## Trap-assisted tunnelling enhancement at a deep metal level

A deep metal level in the depletion layer of a reverse-biased junction emits electrons and holes and so feeds a leakage current. A field $F$ raises both emission rates, because a carrier lifted part of the way to its band can tunnel the rest. With thermal energy $kT$, tunnelling mass $m$ and elementary charge $q>0$, the tunnelling contribution, relative to the rate at zero field, is

$$G\simeq 2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}.$$

The full rate is multiplied by $1+G$.

### Premises and conventions

$F$ denotes the magnitude of the field. The depth $E$ of an electron state is measured downwards from the conduction-band edge at the position of the trap, so $E>0$ lies in the gap. The trap lies at depth $D$.

1. The field is uniform along the tunnelling path, and the trap adds no long-range Coulomb potential.
2. Phonons lift the electron from the trap to an energy $\varepsilon\ge 0$ above the trap level. The rate into the interval $d\varepsilon$ is $\nu\,e^{-\varepsilon/kT}\,d\varepsilon/kT$, with $\nu$ independent of $\varepsilon$ and $F$.
3. The lifted electron escapes with probability $P(E)$, where $E=D-\varepsilon$. For $E\le 0$ it is in the band and $P=1$. For $0<E\le D$, $P$ is the exponential WKB factor for a parabolic band of mass $m$.
4. Holes obey the same rules with the valence band in place of the conduction band, with their own depth and rate constant but the same $m$.
5. In the depletion layer, capture of free carriers is neglected.

### Step 1: the tunnelling probability

Let $x$ run from the trap in the direction in which the electron gains energy from the field. The band edge falls as $-qFx$. An electron at depth $E$ therefore faces the barrier $E-qFx$, which ends at $x_t=E/(qF)$. The WKB factor is

$$P(E)=\exp\left[-\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(E-qFx)}\,dx\right].$$

The substitution $x=x_t t$ turns the integral into $x_t\sqrt{2mE}\int_0^1\sqrt{1-t}\,dt=\tfrac23 x_t\sqrt{2mE}$. Hence

$$P(E)=\exp\left[-\frac{4\sqrt{2m}\,E^{3/2}}{3q\hbar F}\right].$$

### Step 2: the emission rate

Premises 2 and 3 give the rate as a sum over all energies reached from the trap. With $\varepsilon=D-E$,

$$e_n(F)=\nu e^{-D/kT}\left[\int_{-\infty}^{0}e^{E/kT}\frac{dE}{kT}+\int_0^D e^{E/kT}P(E)\frac{dE}{kT}\right].$$

The first integral equals 1. At zero field the second vanishes, since $P\to0$ for every $E>0$. The rate is therefore $e_n(0)=\nu e^{-D/kT}$ at zero field, and

$$\frac{e_n(F)}{e_n(0)}=1+G,\qquad G=\frac{1}{kT}\int_0^D\exp\left[\frac{E}{kT}-\frac{4\sqrt{2m}\,E^{3/2}}{3q\hbar F}\right]dE.$$

The factor $e^{E/kT}$ is the saving in thermal activation. The second term in the exponent is the price of the tunnelling path.

### Step 3: dimensionless form

Set $y=E/kT$, $d=D/kT$ and $f=F/F_0$. The definition of $F_0$ gives

$$\frac{\sqrt{2m}\,(kT)^{3/2}}{q\hbar}=\frac{F_0}{\sqrt{12}},$$

so the coefficient of $y^{3/2}$ is $4/(3\sqrt{12}\,f)=2/(3\sqrt3\,f)$. Thus

$$G=\int_0^d e^{\phi(y)}\,dy,\qquad \phi(y)=y-\frac{2y^{3/2}}{3\sqrt3\,f}.$$

### Step 4: the saddle energy

The derivative is $\phi'(y)=1-\sqrt y/(\sqrt3 f)$. It is positive below $y_*=3f^2$ and negative above, so $y_*$ is the maximum of $\phi$ on $y\ge0$. In energy units,

$$E_*=3kT f^2=\frac{(q\hbar F)^2}{8m(kT)^2}.$$

At this point

$$\phi(y_*)=3f^2-2f^2=f^2,\qquad \phi''(y_*)=-\frac{1}{6f^2}.$$

The maximum lies inside the integration range when $E_*<D$. The Gaussian about it has standard deviation $\sqrt6\,f$ in $y$. Its distance from the lower limit, in standard deviations, is $3f^2/(\sqrt6 f)=\sqrt{3/2}\,f$. A saddle well above $kT$, meaning $3f^2\gg1$, thus also keeps the peak away from the lower limit.

### Step 5: the integral about the saddle

The substitution $y=3f^2(1+v)^2$, with $dy=6f^2(1+v)\,dv$, makes the exponent a polynomial:

$$\phi=f^2\left[3(1+v)^2-2(1+v)^3\right]=f^2\left(1-3v^2-2v^3\right).$$

With $v=w/f$ the integral becomes

$$G=6f\,e^{f^2}\int_{-f}^{b}\left(1+\frac wf\right)\exp\left(-3w^2-\frac{2w^3}{f}\right)dw,\qquad b=\sqrt{d/3}-f.$$

Now let $f$ and $b$ both grow without bound. For each fixed $w$ the integrand tends to $e^{-3w^2}$. In the integration range $w\ge-f$, so

$$3w^2+\frac{2w^3}{f}=w^2\left(3+\frac{2w}{f}\right)\ge w^2.$$

For $f\ge1$ the integrand is therefore bounded by $(1+|w|)e^{-w^2}$, which has a finite integral. By dominated convergence the limit may be taken under the integral sign, and the integral tends to

$$\int_{-\infty}^{\infty}e^{-3w^2}dw=\sqrt{\frac{\pi}{3}}.$$

Since $6\sqrt{\pi/3}=2\sqrt{3\pi}$,

$$G\simeq2\sqrt{3\pi}\,f\,e^{f^2},$$

where $\simeq$ means that the ratio of the two sides tends to 1 in this limit. The requirement on $b$ states that the upper end of the tunnelling range lies many peak widths above the saddle. Within this limit the trap depth $D$ drops out of $G$.

### Step 6: the first correction

Expanding the integrand in $1/f$ gives

$$e^{-3w^2}\left[1+\frac{w-2w^3}{f}+\frac{2w^6-2w^4}{f^2}+\dots\right].$$

The term in $1/f$ is odd and integrates to zero. Under the normalised weight $e^{-3w^2}$ the variance is $1/6$, so $\langle w^4\rangle=3/36=1/12$ and $\langle w^6\rangle=15/216=5/72$. The next term is therefore

$$\frac{2}{f^2}\left(\frac{5}{72}-\frac1{12}\right)=-\frac{1}{36f^2}.$$

When the contributions of the finite limits are smaller than this order,

$$G=2\sqrt{3\pi}\,f\,e^{f^2}\left[1-\frac{1}{36f^2}+\dots\right].$$

### Step 7: from emission to leakage

Let $N_t$ be the trap density, $p$ the probability that a trap holds an electron, and $e_n$, $e_p$ the emission rates of electrons and holes. Hole emission fills an empty trap with an electron from the valence band. In the steady state, by premise 5,

$$e_n p=e_p(1-p),\qquad p=\frac{e_p}{e_n+e_p}.$$

The generation rate of electron–hole pairs per volume is

$$U=N_t e_n p=N_t\frac{e_n e_p}{e_n+e_p}.$$

By premise 4, and because the saddle result is independent of depth, both emission rates acquire the same factor $1+G$ when both depths satisfy the conditions of Step 5. The numerator then acquires $(1+G)^2$ and the denominator $1+G$, so

$$U(F)=(1+G)\,U(0).$$

A layer of thickness $dx$ contributes $qU\,dx$ to the leakage current density. Its contribution is thus multiplied by the local value of $1+G$.

### Step 8: the activation energy

Write $\beta=1/kT$ and hold $F$, $D$, $m$ and $\nu$ fixed. Since $f\propto\beta^{3/2}$,

$$\frac{d\ln G}{d\beta}=\frac{3}{2\beta}+\frac{3f^2}{\beta}=E_*+\frac32kT.$$

The tunnelling part of the emission rate, $\nu e^{-\beta D}G$, therefore has the activation energy

$$E_a=-\frac{d}{d\beta}\ln\left(\nu e^{-\beta D}G\right)=D-E_*-\frac32kT.$$

The field lowers the activation energy by the saddle energy plus $\tfrac32kT$.

### Illustration: a gold-contaminated abrupt silicon junction

Consider a one-sided abrupt p⁺n junction in silicon at 300 K. The donor density is $N_d=$ 10¹⁸ cm⁻³, and the total band bending under reverse bias is $\psi=$ 2 V, all of it on the n side. Gold is represented by an assumed midgap level, with a density so far below $N_d$ that its charge is neglected. The tunnelling mass is assumed to be 0.25 free-electron masses for both carriers. The compiled band gap is 1.12 eV at 300 K (Wing, 2021), so $D=$ 0.560 eV for either carrier. The compiled static dielectric constant is 11.7 at 300 K (Ioffe Institute).

With permittivity $\epsilon$ and full depletion, Poisson's equation gives

$$W=\sqrt{\frac{2\epsilon\psi}{qN_d}},\qquad F(x)=\frac{qN_dW}{\epsilon}\left(1-\frac xW\right),$$

where $x$ is now the distance from the metallurgical junction. The width is $W=$ 50.9 nm. Take the traps in the plane $x=W/4$, where the field is three quarters of its peak value. The potential drops on the two sides of this plane are $9\psi/16$ towards the n region and $7\psi/16$ towards the junction. Both exceed $D/q$, so band states are available to either carrier throughout the allowed tunnelling range.

| Quantity at $x=W/4$ | Value |
|---|---|
| Local field $F$ | 5.90 × 10⁵ V/cm |
| Characteristic field $F_0$ | 3.69 × 10⁵ V/cm |
| Ratio $F/F_0$ | 1.60 |
| Saddle energy $E_*$ | 0.198 eV |
| $E_*/kT$ | 7.67 |
| Tunnelling distance $E_*/(qF)$ | 3.36 nm |
| $G$ from the saddle formula | 127 |
| $G$ from the integral of Step 3 | 124 |

The saddle lies below $D$ and more than $5kT$ above zero. The formula and the integral differ by 2.2 %. Over the saddle tunnelling distance the junction field changes by 8.8 % of its local value; the calculation replaces it by the uniform local field, as premise 1 requires.

Up to what field can the saddle formula stand in for the integral at this trap depth? The plot shows $G$ from both against $F/F_0$, with $D=$ 0.560 eV and the temperature held at 300 K. The curves nearly coincide at the field of the plane $x=W/4$, but the formula is clearly too high by the field at which $E_*=D$, and the gap widens beyond it.

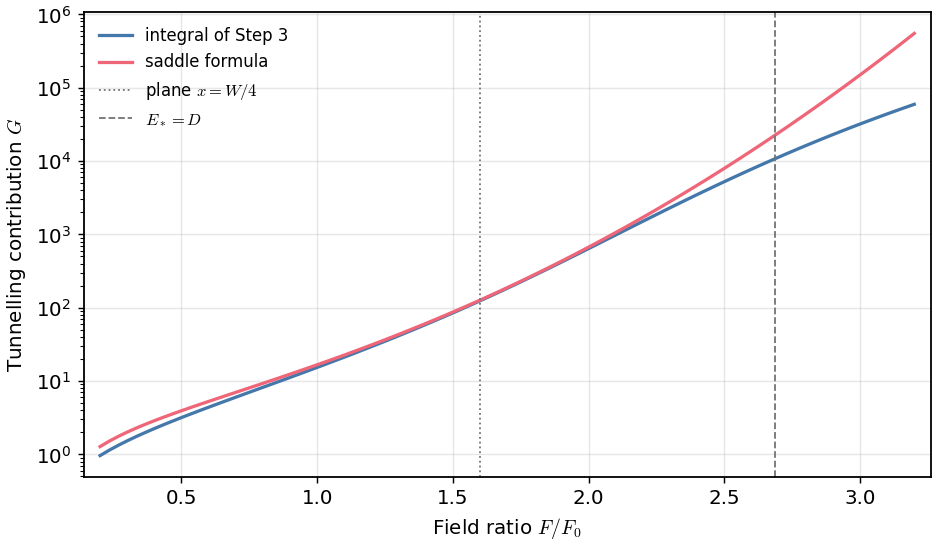

In this model the traps at $x=W/4$ generate leakage at 128 times their zero-field rate. The activation energy of the tunnelling part is 0.323 eV, compared with 0.560 eV for emission at zero field.